Question: Why is the effective conductivity of a weakly inhomogeneous solid the mean minus variance/(3 × mean), whatever the microstructure?

I need one thermal conductivity for an aluminium–silicon carrier, which I model as silicon-rich domains scattered through a metal matrix with no preferred direction. I know the volume fractions, but not the sizes or shapes of the domains. I would like to use

k_eff ≈ mean(k) − variance(k)/(3 mean(k)).

How does this follow from Fourier's law? Where do the minus sign and the 3 come from, why do the shapes drop out, and how far off can the formula be?

Answer

The second-order correction to the conductivity is a tensor whose trace is fixed by the mean and the variance of k, whatever the geometry. Isotropy shares that trace equally among the three directions of space, which gives the 3. The sign and a bound on the error both follow from heat conservation.

1. Premises and definitions

(P1) Conduction is steady and free of heat sources, and it obeys Fourier's law with a local, scalar conductivity k(r) that does not depend on the temperature T. Writing g = −∇T for the driving field and q for the heat flux,

q = k g,   ∇·q = 0.   (1)

(P2) Where k jumps, T and the normal component of q are continuous. The interfaces therefore have no thermal resistance.

(P3) The conductivity is bounded: 0 < k_min ≤ k(r) ≤ k_max. Put Δ = k_max − k_min. Weak contrast means Δ ≪ k_min, and a term "of third order" is one of order Δ³ at fixed mean conductivity.

(P4) The medium is three-dimensional, and k(r) is a statistically homogeneous, ergodic random field. Averages over a growing volume then tend to ensemble averages. The mean of k is k₀ and its variance is σ².

(P5) The medium is statistically isotropic: a rotation leaves the statistics of k(r) unchanged.

To define the effective conductivity, cut a cube of side L, centred on the origin, out of one realization of the medium and repeat it periodically. Let ⟨…⟩ be the volume average over this cell, and put

k̄ = ⟨k⟩,   δk = k − k̄,   s² = ⟨δk²⟩.

By construction ⟨δk⟩ = 0. Also |δk| ≤ Δ, because k and k̄ both lie between k_min and k_max. By (P4), k̄ → k₀ and s² → σ² as L → ∞.

Impose a constant mean field G by writing

T = −G·r + τ(r),   g = G + g′,   g′ = −∇τ,   (2)

with τ periodic. The gradient of a periodic function averages to zero, so ⟨g⟩ = G. Under (P3) the Lax–Milgram theorem gives a solution τ that is unique up to a constant. The problem is linear in G, so the mean flux defines a conductivity tensor K of the cell:

⟨q⟩ = K G.   (3)

With E[…] for the ensemble average, the effective tensor is

K_eff = lim E[K]   as L → ∞.   (4)

Under (P1) to (P4), the homogenization theorem for random media states that this limit exists and that it relates the mean flux to the mean field in the infinite medium.

2. The conduction equation in Fourier space

Expand each periodic field as v(r) = Σ v_p exp(i p·r), where the components of the wave vector p are integer multiples of 2π/L. The coefficient at p = 0 is the average ⟨v⟩. For p ≠ 0, let n = p/|p| be the unit vector along p. For two real fields, Parseval's theorem reads

⟨u·v⟩ = Σ (u_p)* · v_p,   (5)

where the star denotes complex conjugation. The norm of a field is defined by ‖v‖² = ⟨|v|²⟩.

There are two conditions on the fields. First, g′ is a gradient, so g′_p = −i p τ_p is parallel to p and vanishes at p = 0. Second, heat is conserved, so p·q_p = 0. This form of ∇·q = 0 includes the continuity of the normal flux in (P2), since a jump of that flux would be a source on the interface.

Both conditions can be expressed through the operator P that removes the average of a vector field and keeps the part of each other Fourier coefficient along its wave vector:

(Pv)_p = n (n·v_p) for p ≠ 0,   (Pv)_0 = 0.   (6)

In terms of P,

P g′ = g′,   P G = 0,   P q = 0.   (7)

For each p, the matrix n nᵀ is symmetric and is an orthogonal projection, so it cannot lengthen a vector. Summing over p with (5) gives two properties of P:

⟨u·Pv⟩ = ⟨Pu·v⟩,   ‖Pv‖ ≤ ‖v‖.   (8)

Now multiply out the flux:

q = (k̄ + δk)(G + g′) = k̄ G + k̄ g′ + δk G + δk g′.   (9)

Apply P to (9) and use (7). The left side vanishes, the first term on the right vanishes, and the second is unchanged. With the abbreviation w = P(δk G), solving for that second term gives

g′ = −w/k̄ − P(δk g′)/k̄.   (10)

Next take the volume average of (9). The two middle terms drop out because ⟨g′⟩ = 0 and ⟨δk⟩ = 0, leaving

K G = k̄ G + ⟨δk g′⟩.   (11)

No approximation has been made so far. Equation (11) says that the departure from the arithmetic mean is the correlation between the conductivity fluctuation and the field disturbance that it causes.

3. Expansion to second order

Solve (10) by substituting it into itself:

g′ = −w/k̄ + P(δk w)/k̄² − …

Each substitution adds one factor δk. By (8), it multiplies the norm of a term by at most Δ/k̄, so the series converges for Δ < k̄.

The leading term, g₁ = −w/k̄, is of first order. Its Fourier coefficients follow from (6):

(g₁)_p = −(δk_p/k̄) n (n·G).   (12)

A modulation of k with its wave vector perpendicular to G thus leaves the field undisturbed at this order. A modulation with its wave vector along G gives g₁ = −δk G/k̄, which lowers the field where the conductivity is high and raises it where the conductivity is low. This opposition between δk and g₁ is the origin of the minus sign.

Since g′ starts at first order, the correlation in (11) starts at second order, and K − k̄ I has no first-order term. Here I is the unit tensor. Inserting (12) and using (5),

⟨δk g₁⟩ = Σ (δk_p)* (g₁)_p = −(1/k̄) Σ |δk_p|² n (n·G).

This holds for every G, so (11) becomes

K = k̄ I − A/k̄ + third-order terms,   A = Σ |δk_p|² n nᵀ,   (13)

with the sum running over p ≠ 0.

The tensor A depends on the microstructure, since it records how the weights |δk_p|² are distributed over the directions n. It does not contain the lengths |p|, so magnifying the whole pattern leaves it unchanged.

4. The trace, isotropy and the factor 1/3

Because n is a unit vector, tr(n nᵀ) = |n|² = 1. The coefficient of δk at p = 0 is zero, so Parseval's theorem gives

tr A = Σ |δk_p|² = ⟨δk²⟩ = s².   (14)

This is the step at which the geometry drops out. Rearranging the material in the cell moves weight from one wave vector to another, but the total weight remains the variance.

Now use (P5). Let Q be a rotation that maps the cube onto itself. It turns a sample with tensor K into a sample with tensor Q K Qᵀ, and the two samples are equally probable. Hence

E[K] = Q E[K] Qᵀ.

A half turn about the x axis reverses the signs of the xy, yx, xz and zx elements, so these elements of E[K] vanish. A half turn about the y axis does the same for the yz and zy elements. A third of a turn about a body diagonal permutes the three axes, so the three diagonal elements are equal, and each is one third of the trace. Therefore K_eff = k_eff I, with

k_eff = lim (1/3) E[tr K]   as L → ∞.   (15)

This argument does not use weak contrast.

Taking the trace of (13) and inserting (14) gives

(1/3) tr K = k̄ − s²/(3k̄) + third-order terms.

As L → ∞, k̄ tends to k₀ and s² to σ². Both are bounded, and k̄ ≥ k_min, so by the dominated convergence theorem the limit may be taken inside the ensemble average. The result is

k_eff = k₀ − σ²/(3k₀) + R,   (16)

where R denotes the remainder. Section 5 proves that R is still of third order after the limit has been taken.

A layered cell gives a check of (13) and shows what isotropy contributes. Let k depend on x alone. For G parallel to the layers, τ = 0 solves (1), so K_yy = K_zz = k̄. For G across the layers, the flux is uniform and g = q/k. Averaging this gives K_xx = 1/⟨1/k⟩. From

1/k = (1/k̄)(1 − δk/k̄ + δk²/k̄² − …)

one finds ⟨1/k⟩ = (1/k̄)(1 + s²/k̄² + …), and so K_xx = k̄ − s²/k̄ + ….

Equation (13) gives the same, because all the wave vectors of the layered pattern lie along x and A = diag(s², 0, 0). The coefficients of −s²/k̄ in the three directions are 1, 0 and 0. In an isotropic medium they are 1/3, 1/3 and 1/3, with the same sum.

5. A bound on the remainder

To control R we need an estimate that depends neither on L nor on the geometry. Define the non-negative quantity

D = ⟨k |g′|²⟩,

where g′ is the full solution of (10).

By (7) and (8), the field disturbance is orthogonal to the flux:

⟨g′·q⟩ = ⟨Pg′·q⟩ = ⟨g′·Pq⟩ = 0.

Inserting q = kG + kg′ turns this into ⟨k G·g′⟩ = −D. Taking the scalar product of (3) with G then gives

G·KG = k̄ |G|² + ⟨k G·g′⟩ = k̄ |G|² − D.   (17)

So at any contrast, the conductivity along any direction is at most the arithmetic mean.

Next write Pq = 0 as P(kG) + P(kg′) = 0. Since P removes the constant k̄G, the first term is P(δk G) = w. Thus

w = −P(k g′).   (18)

Upper bound on D. Using (7), (8) and (18),

D = ⟨Pg′·kg′⟩ = ⟨g′·P(kg′)⟩ = −⟨g′·w⟩.

The Cauchy–Schwarz inequality gives D² ≤ ‖g′‖² ‖w‖². The definition of D gives ‖g′‖² ≤ D/k_min. Together they yield D ≤ ‖w‖²/k_min.

Lower bound on D. By (18) and (8),

‖w‖² ≤ ‖k g′‖² = ⟨k² |g′|²⟩ ≤ k_max D,

so D ≥ ‖w‖²/k_max.

The norm of w follows from (5) and (6): ‖w‖² = Σ |δk_p|² (n·G)² = G·AG. With (17), the two bounds become

G·AG/k_max ≤ k̄ |G|² − G·KG ≤ G·AG/k_min.   (19)

Write (19) for G along each of the three axes, divide by |G|², and add the three inequalities. By (14),

s²/k_max ≤ 3k̄ − tr K ≤ s²/k_min.

Divide by 3, take the ensemble average, let L → ∞ and use (15):

k₀ − σ²/(3k_min) ≤ k_eff ≤ k₀ − σ²/(3k_max).   (20)

This holds under (P1) to (P5) at any contrast. Since k_min ≤ k₀ ≤ k_max, the second-order value k₀ − σ²/(3k₀) lies in the same interval. Subtracting it from (20) gives

−σ² (k₀ − k_min)/(3k₀ k_min) ≤ R ≤ σ² (k_max − k₀)/(3k₀ k_max).   (21)

Both differences in parentheses are at most Δ, and σ² ≤ Δ². Hence

|R| ≤ σ² Δ/(3k₀ k_min) ≤ Δ³/(3k₀ k_min).

The remainder is therefore of third order, with a constant that is the same for every microstructure satisfying the premises. Relative to the second-order correction σ²/(3k₀), it is at most Δ/k_min. This completes the proof of (16).

6. The third order does depend on the microstructure

Take two phases, with conductivities k_a and k_b and volume fractions f and 1 − f, and put d = k_a − k_b. The deviations from the mean are (1 − f)d in phase a and −fd in phase b, so

k₀ = k_b + f d,   σ² = f(1 − f)² d² + (1 − f) f² d² = f(1 − f) d².   (22)

Two isotropic arrangements of these phases can be solved in closed form. Consider a core of radius r_c and conductivity k_c inside a concentric shell of outer radius r_s and conductivity k_s. The core fills the fraction c = (r_c/r_s)³ of the coated sphere. Place the sphere in a uniform host of conductivity k_h, and choose k_h so that the field G outside is undisturbed.

With θ the angle from G and r the distance from the centre, the following temperatures solve Laplace's equation in the three regions:

core:   T = −B₁ r cos θ,
shell:   T = −(B₂ r + B₃/r²) cos θ,
host:   T = −|G| r cos θ.

At r = r_c, the two conditions of (P2) read

B₁ = B₂ + B₃/r_c³,   k_c B₁ = k_s (B₂ − 2B₃/r_c³).

Eliminating B₁ gives B₃/r_c³ = −β B₂, with β = (k_c − k_s)/(k_c + 2k_s). At r = r_s, the two conditions then read

|G| = B₂ (1 − cβ),   k_h |G| = k_s B₂ (1 + 2cβ).

Their ratio fixes the host conductivity:

k_h = k_s (1 + 2cβ)/(1 − cβ) = k_s + 3c k_s (k_c − k_s)/[3k_s + (1 − c)(k_c − k_s)].   (23)

By the divergence theorem, the volume integral of g over the sphere is fixed by the temperature on its surface. Because ∇·q = 0, the volume integral of q is likewise fixed by the normal flux on the surface. Both surface values are those of the undisturbed host, so inserting the sphere changes neither the mean field nor the mean flux.

Now replace the whole host by non-overlapping coated spheres of all sizes, each with the same c, placed so that (P4) and (P5) hold. The mean field is still G and the mean flux is still k_h G, so the resulting medium has k_eff = k_h.

In arrangement I the cores are phase a, so c = f, k_c = k_a and k_s = k_b. In arrangement II the cores are phase b, so c = 1 − f and the conductivities are exchanged. Subtracting k₀ from (23) and using (22) gives

k_I = k₀ − σ²/[3k₀ + (1 − 4f) d],
k_II = k₀ − σ²/[3k₀ + (3 − 4f) d].   (24)

Expanding in d at fixed k₀ and f,

k_I = k₀ − σ²/(3k₀) + (1 − 4f) σ² d/(9k₀²) + …,
k_II = k₀ − σ²/(3k₀) + (3 − 4f) σ² d/(9k₀²) + ….

Both reproduce (16), by a route that uses no Fourier series. The two media contain the same phases in the same amounts, yet their third-order terms differ by 2σ²d/(9k₀²). Second order is thus the highest order at which the distribution of the values of k determines k_eff for all isotropic media.

Equation (24) also shows why (P3) defines weak contrast through Δ and not through σ. Let f → 0 at fixed k_a and k_b. The variance tends to zero, but (k₀ − k_I)/σ² tends to 1/(k_a + 2k_b), whereas the second-order formula gives 1/(3k_b). These two coefficients approach each other as k_a approaches k_b.

7. Numerical illustration: silicon-rich domains in an aluminium–silicon carrier

Model the carrier as a two-phase medium that obeys (P1) to (P5), including interfaces without thermal resistance. Phase a is the silicon-rich domains, with a volume fraction f = 0.4. Give them the compiled conductivity of bulk silicon, k_a = 130 W/(m K) (Ioffe Institute; temperature not stated). Phase b is the aluminium-rich matrix, for which I take an assumed model value k_b = 200 W/(m K). The results below rest on this assumed value and are those of the model.

Here k_min = k_a, k_max = k_b and Δ = −d = 70 W/(m K). Equation (22) gives

k₀ = 172.00 W/(m K),   σ = 34.29 W/(m K).

The second-order correction is σ²/(3k₀) = 2.28 W/(m K), so (16) gives

k_eff ≈ 169.72 W/(m K).

The contrast is Δ/k_min = 0.54, and the error follows from (20), which needs no assumption of weak contrast. For every isotropic arrangement of the domains,

168.98 W/(m K) ≤ k_eff ≤ 170.04 W/(m K).

The two arrangements of (24) both fall inside this interval. Silicon cores in matrix shells give k_I = 169.89 W/(m K), and matrix cores in silicon shells give k_II = 169.19 W/(m K).

Flat layers of the same two phases violate (P5) and fall outside it. They give 164.56 W/(m K) across the layers and 172.00 W/(m K) along them.

For the isotropic model carrier, the arithmetic mean is too high by at least 1.96 W/(m K). The second-order value of 169.72 W/(m K) is off by at most 0.74 W/(m K), or 0.44 %, whatever the sizes and shapes of the domains.

How far off can the formula be at other compositions? The plot shows k_eff − k₀ against f, at fixed k_a = 130 W/(m K) and k_b = 200 W/(m K), for the second-order formula, the two bounds (20) and the two arrangements (24), with the carrier marked at f = 0.4. Every isotropic medium lies between the bounds, so the error is at most the distance from the second-order curve to the farther bound, and this distance shrinks to zero for either pure phase.

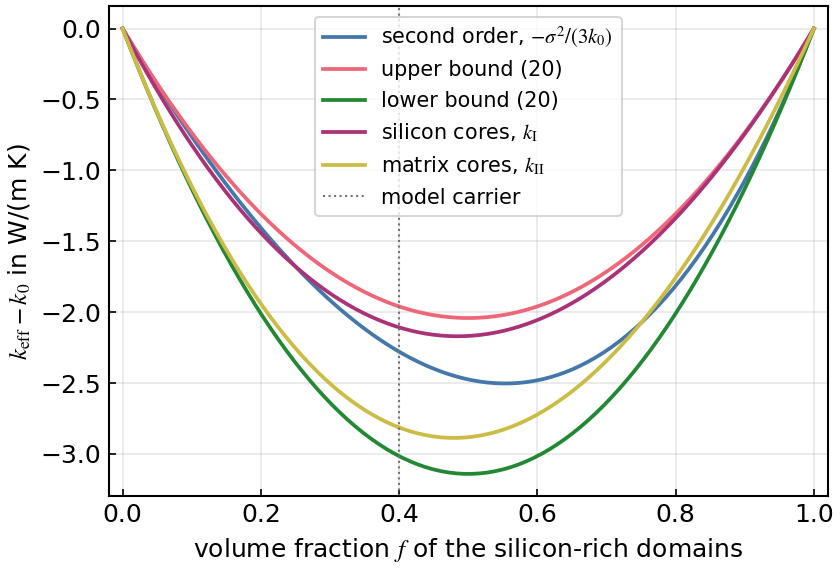

